# Margin comments on the minimum field for microwave breakdown

**The result under comment.** Let a gas fill a vessel of diffusion length $\Lambda$, in a field of angular frequency $\omega$ and rms strength $E$. Let $\nu$ be the frequency of momentum transfer from electrons to gas atoms. The breakdown field obeys

$$E^2=\left(1+\frac{\omega^2}{\nu^2}\right)\left(a+b\nu^2\right),\qquad a=\frac{2uU}{3\Lambda^2},\qquad b=\frac{m\,\delta\,u}{q}.$$

As the gas pressure is varied, the field has the minimum

$$E_{\min}=\sqrt a+\omega\sqrt b\qquad\text{at}\qquad \nu_{\rm opt}^2=\omega\sqrt{a/b}.$$

Here $q>0$ is the elementary charge and $m$ the electron mass. The mean electron energy is $qu$ and the energy cost of one ionization is $qU$, so $u$ and $U$ are in volts. The fraction of electron energy lost per momentum-transfer collision is $\delta$.

## Comment 1. What is assumed

1. The electrons are so few that their space charge leaves the applied field unchanged. They diffuse freely, and the field amplitude is uniform.
2. The frequency $\nu$ does not depend on electron speed and is proportional to the gas density $N$, so $\nu=k_mN$ with constant $k_m$.
3. The random motion is isotropic, and the energy of the oscillating drift is small compared with $qu$. The drift excursion is small compared with the vessel, so the density profile is steady during a field period.
4. Electrons are lost at absorbing walls alone. The mean free path is small compared with $\Lambda$, so the density may be set to zero at the walls.
5. The quantities $u$, $U$ and $\delta$ are uniform in the vessel and constant in time, and they keep their values when the pressure changes.

## Comment 2. "Heating": why collisions both help and hinder

Write the field as $E_0\cos\omega t$ with $E_0=\sqrt2\,E$. The mean drift velocity $v$ along the field obeys

$$m\frac{dv}{dt}=-qE_0\cos\omega t-m\nu v .$$

After the transient $e^{-\nu t}$ has decayed, the solution is

$$v(t)=-\frac{qE_0}{m}\,\frac{\nu\cos\omega t+\omega\sin\omega t}{\nu^2+\omega^2}.$$

The force is the same for every electron, so the mean work per electron and unit time is $-qE_0\cos\omega t\;v(t)$. Over one period $\cos^2\omega t$ averages to $1/2$ and $\sin\omega t\cos\omega t$ averages to zero. The mean heating power is therefore

$$P=\frac{q^2E_0^2}{2m}\,\frac{\nu}{\nu^2+\omega^2}=\frac{q^2E^2}{m}\,\frac{\nu}{\nu^2+\omega^2}.$$

The term in $\sin\omega t$ is the part of the velocity in quadrature with the field. It exchanges energy with the field and returns it within the period. Without collisions this part alone remains and $P=0$.

Diffusion adds a particle flux that is steady in time. Its product with the oscillating field averages to zero, so it leaves $P$ unchanged.

## Comment 3. "Diffusion-limited": where the factor 2/3 comes from

For isotropic random motion, each Cartesian component carries one third of $\langle v^2\rangle$. The electron pressure at density $n$ is thus

$$p_e=\frac{nm\langle v^2\rangle}{3}=\frac23\,n\,qu,$$

because $m\langle v^2\rangle/2=qu$. No Maxwellian distribution is needed for this step.

In the steady part of the motion, the pressure gradient balances the momentum lost in collisions: $0=-\nabla p_e-m\nu\boldsymbol\Gamma$, where $\boldsymbol\Gamma$ is the particle flux. Since $u$ is uniform,

$$\boldsymbol\Gamma=-D\nabla n,\qquad D=\frac{2qu}{3m\nu}.$$

## Comment 4. "Breakdown": a threshold, and how geometry enters

Let $\nu_i$ be the number of ionizations per electron and unit time. Averaged over a field period, the density obeys

$$\frac{\partial n}{\partial t}=D\nabla^2n+\nu_in,\qquad n=0\text{ at the walls}.$$

Expand $n$ in the eigenfunctions $\varphi_k$ of the vessel, defined by $\nabla^2\varphi_k=-\varphi_k/\Lambda_k^2$ and $\varphi_k=0$ at the walls. Each amplitude then varies as $\exp[(\nu_i-D/\Lambda_k^2)t]$. The largest $\Lambda_k$, called $\Lambda$, belongs to the mode without internal zeros, and this mode is the first to grow. The threshold is

$$\nu_i=\frac{D}{\Lambda^2}=\frac{2qu}{3m\nu\Lambda^2}.$$

Between wide parallel plates a distance $L$ apart, the mode is $\sin(\pi x/L)$, and hence $\Lambda=L/\pi$. The flux confirms this. The two walls together collect $2\pi D/L$ electrons per unit area and time, while the gap holds $2L/\pi$ per unit area, both for unit peak density. The quotient is $\pi^2D/L^2=D/\Lambda^2$.

## Comment 5. "Cost per ionization" and "loss per collision": no energy counted twice

At threshold the electron population is steady, and each ionization replaces one electron that reaches a wall. Define $qU$ as all the energy spent per ionization except elastic losses. It contains the ionization energy, the energy spent on excitation between two ionizations, and the kinetic energy that the escaping electron delivers to the wall. What remains is elastic loss, and this is the part described by $\delta$.

The value of $\delta$ follows from one collision with an atom of mass $M$ at rest. Let $\chi$ be the scattering angle in the centre-of-mass frame. In units of the initial speed, the final electron velocity has the components

$$v_\parallel=\frac{m+M\cos\chi}{m+M},\qquad v_\perp=\frac{M\sin\chi}{m+M}.$$

The lost fraction of forward momentum is

$$1-v_\parallel=\frac{M(1-\cos\chi)}{m+M},$$

and the lost fraction of energy is

$$1-v_\parallel^2-v_\perp^2=\frac{2mM(1-\cos\chi)}{(m+M)^2}=\frac{2m}{m+M}\,(1-v_\parallel).$$

The ratio of the two fractions is the same for every angle. Since $\nu$ counts the loss of forward momentum, the elastic energy loss per electron and unit time is $\delta\nu\,qu$ with

$$\delta=\frac{2m}{m+M}.$$

The average over electron speeds gives $qu$ because $\nu$ does not depend on speed.

## Comment 6. "Balancing": the algebra in full

Heating equals the two losses:

$$\frac{q^2E^2}{m}\,\frac{\nu}{\nu^2+\omega^2}=\nu_i\,qU+\delta\nu\,qu .$$

Insert the threshold value of $\nu_i$:

$$\frac{q^2E^2}{m}\,\frac{\nu}{\nu^2+\omega^2}=\frac{2q^2uU}{3m\nu\Lambda^2}+\delta\nu\,qu .$$

Multiply by $m(\nu^2+\omega^2)/(q^2\nu)$:

$$E^2=(\nu^2+\omega^2)\left[\frac{2uU}{3\Lambda^2\nu^2}+\frac{m\delta u}{q}\right]=\left(1+\frac{\omega^2}{\nu^2}\right)\left(a+b\nu^2\right).$$

The term $a$ stands for the cost of replacing electrons lost to the walls, and $b\nu^2$ for elastic loss to the gas. Both are squares of a field strength.

## Comment 7. "The minimum": a square completed

Multiply out the product:

$$E^2=a+b\omega^2+b\nu^2+\frac{a\omega^2}{\nu^2}.$$

The last two terms equal $(\sqrt b\,\nu-\sqrt a\,\omega/\nu)^2+2\omega\sqrt{ab}$. Therefore

$$E^2=\left(\sqrt a+\omega\sqrt b\right)^2+\left(\sqrt b\,\nu-\frac{\sqrt a\,\omega}{\nu}\right)^2 .$$

The first square does not contain $\nu$. The second is never negative and vanishes at the single positive value $\nu=\nu_{\rm opt}$ with $\nu_{\rm opt}^2=\omega\sqrt{a/b}$. This proves that the minimum is global and gives its value without a second derivative.

With $s=\nu/\nu_{\rm opt}$ the same identity reads

$$E^2=E_{\min}^2+\omega\sqrt{ab}\left(s-\frac1s\right)^2 .$$

At fixed gas temperature $s$ is also the ratio of the pressure to its optimum. Replacing $s$ by $1/s$ changes nothing, so half and twice the optimum pressure require the same field.

## Comment 8. The optimum is not at $\nu=\omega$

At fixed $\nu$-independent electron losses, the heating factor $\nu/(\nu^2+\omega^2)$ would put the optimum at $\nu=\omega$. Here the losses depend on $\nu$ too, and

$$\frac{\nu_{\rm opt}^2}{\omega^2}=\frac{\sqrt a}{\omega\sqrt b}.$$

The optimum lies at $\nu=\omega$ if and only if $\sqrt a=\omega\sqrt b$. The ratio also tells where the power goes. The loss tied to ionization, divided by the elastic loss, is $a/(b\nu^2)$. At the optimum this becomes

$$\frac{a}{b\,\nu_{\rm opt}^2}=\frac{\sqrt{a/b}}{\omega}=\frac{\nu_{\rm opt}^2}{\omega^2}.$$

The two limiting branches of the curve are $E\to\omega\sqrt a/\nu$ for $\nu\to0$ and $E\to\sqrt b\,\nu$ for $\nu\to\infty$. Extended towards each other, they cross at $\nu_{\rm opt}$, at the height $(\omega\sqrt{ab})^{1/2}$. The inequality between arithmetic and geometric means gives $E_{\min}\ge2(\omega\sqrt{ab})^{1/2}$. The true minimum is thus at least twice as high as the crossing point.

## Comment 9. From collision frequency to pressure

With the ideal gas law $p=Nk_BT_g$ and $\nu=k_mN$, the optimum pressure is $p_{\rm opt}=k_BT_g\nu_{\rm opt}/k_m$. In the ratio $a/b=2qU/(3m\delta\Lambda^2)$ the mean energy cancels, so

$$p_{\rm opt}=\frac{k_BT_g}{k_m}\sqrt{\frac{\omega}{\Lambda}}\left(\frac{2qU}{3m\delta}\right)^{1/4}.$$

The minimum field keeps a factor $\sqrt u$:

$$E_{\min}=\sqrt u\left[\frac1\Lambda\sqrt{\frac{2U}{3}}+\omega\sqrt{\frac{m\delta}{q}}\right].$$

An error in the assumed $u$ therefore changes the field but not the optimum pressure.

## Comment 10. "Held constant": which way a varying mean energy shifts the optimum

Suppose that ionization has a rate coefficient $k_i(u)$, so that $\nu_i=Nk_i(u)$. The threshold condition then reads

$$\frac{k_i(u)}{u}=\frac{2qk_m}{3m\nu^2\Lambda^2}.$$

If $k_i(u)/u$ increases with $u$, then $u$ must fall as $\nu$ rises. Keep $U$ and $\delta$ constant and write $E^2=u(\nu)f(\nu)$, where $f$ contains no $u$. A smooth minimum requires

$$\frac{d\ln f}{d\ln\nu}=-\frac{d\ln u}{d\ln\nu}.$$

For $d\ln u/d\ln\nu<0$ the right side is positive. By Comment 7, $f$ rises for $\nu>\nu_{\rm opt}$ and falls below it. The minimum with varying $u$ therefore lies at a higher pressure than the one with constant $u$.

## Comment 11. Numbers for helium process gas at 915 MHz

Take a model applicator in which the gas fills the gap between wide parallel plates 2 cm apart, at a gas temperature of 300 K. Helium enters through its atomic mass, 4.0026 amu. The other gas parameters are assumed: $u=$ 7 V, $U=$ 45 V and $k_m=$ 7 × 10⁻¹⁴ m³/s. The results belong to this model.

The inputs give $\omega=$ 5.75 × 10⁹ s⁻¹, $\Lambda=$ 6.37 mm and $\delta=$ 2.74 × 10⁻⁴. From these follow:

| Quantity | Value |
|---|---|
| $\sqrt a$ | 2280 V/m |
| $\omega\sqrt b$ | 600 V/m |
| $E_{\min}$ (rms) | 2880 V/m |
| $\nu_{\rm opt}$ | 1.12 × 10¹⁰ s⁻¹ |
| $\nu_{\rm opt}/\omega$ | 1.95 |
| $p_{\rm opt}$ | 662 Pa |
| $E$ at $p_{\rm opt}/2$ and at $2p_{\rm opt}$ | 3370 V/m |

The optimum lies above $\nu=\omega$. By Comment 8, the loss tied to ionization is 3.79 times the elastic loss.

The crossing of the two limiting branches in Comment 8 is drawn here against pressure, together with the full breakdown field, for the helium model at 915 MHz, with the gap of 2 cm, $T_g=$ 300 K and the assumed $u$, $U$ and $k_m$ held fixed. The branches meet at $p_{\rm opt}$ at a height of 1170 V/m, while the full curve has its minimum at the same pressure but more than twice as high. On the logarithmic pressure axis the full curve is symmetric about this minimum, as the exchange of $s$ and $1/s$ in Comment 7 requires.

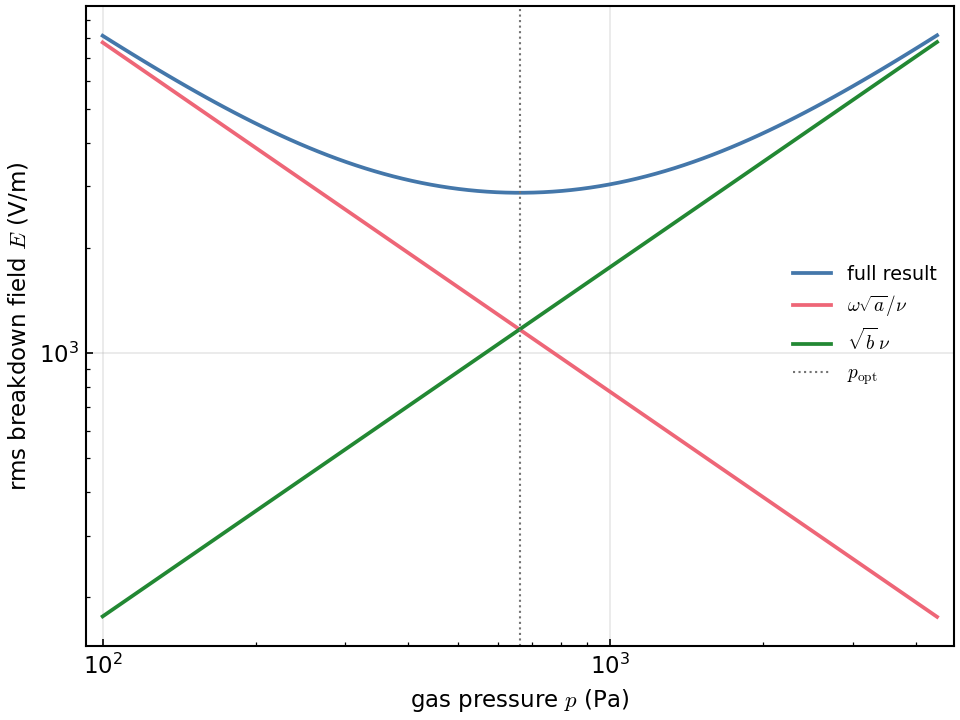

The smallness premises can be checked at this optimum:

- An electron of energy $qu$ has the mean free path $\sqrt{2qu/m}/\nu_{\rm opt}=$ 0.140 mm, less than a tenth of $\Lambda$.
- The drift excursion has the amplitude $qE_0/(m\omega\sqrt{\nu^2+\omega^2})=$ 9.89 µm, less than a hundredth of the gap.
- The mean drift energy, $q^2E^2/[2m(\nu^2+\omega^2)]$, is 6.57 × 10⁻⁴ of $qu$.
- The work of Comment 2 has a part that oscillates at $2\omega$ with amplitude $q^2E^2/(m\sqrt{\nu^2+\omega^2})$. Integrated over time, it makes the electron energy swing with amplitude $q^2E^2/(2m\omega\sqrt{\nu^2+\omega^2})$, which is 0.00144 of $qu$.

In this model, breakdown thus needs the least field at 662 Pa, where the rms threshold is 2880 V/m and the peak field is 4070 V/m.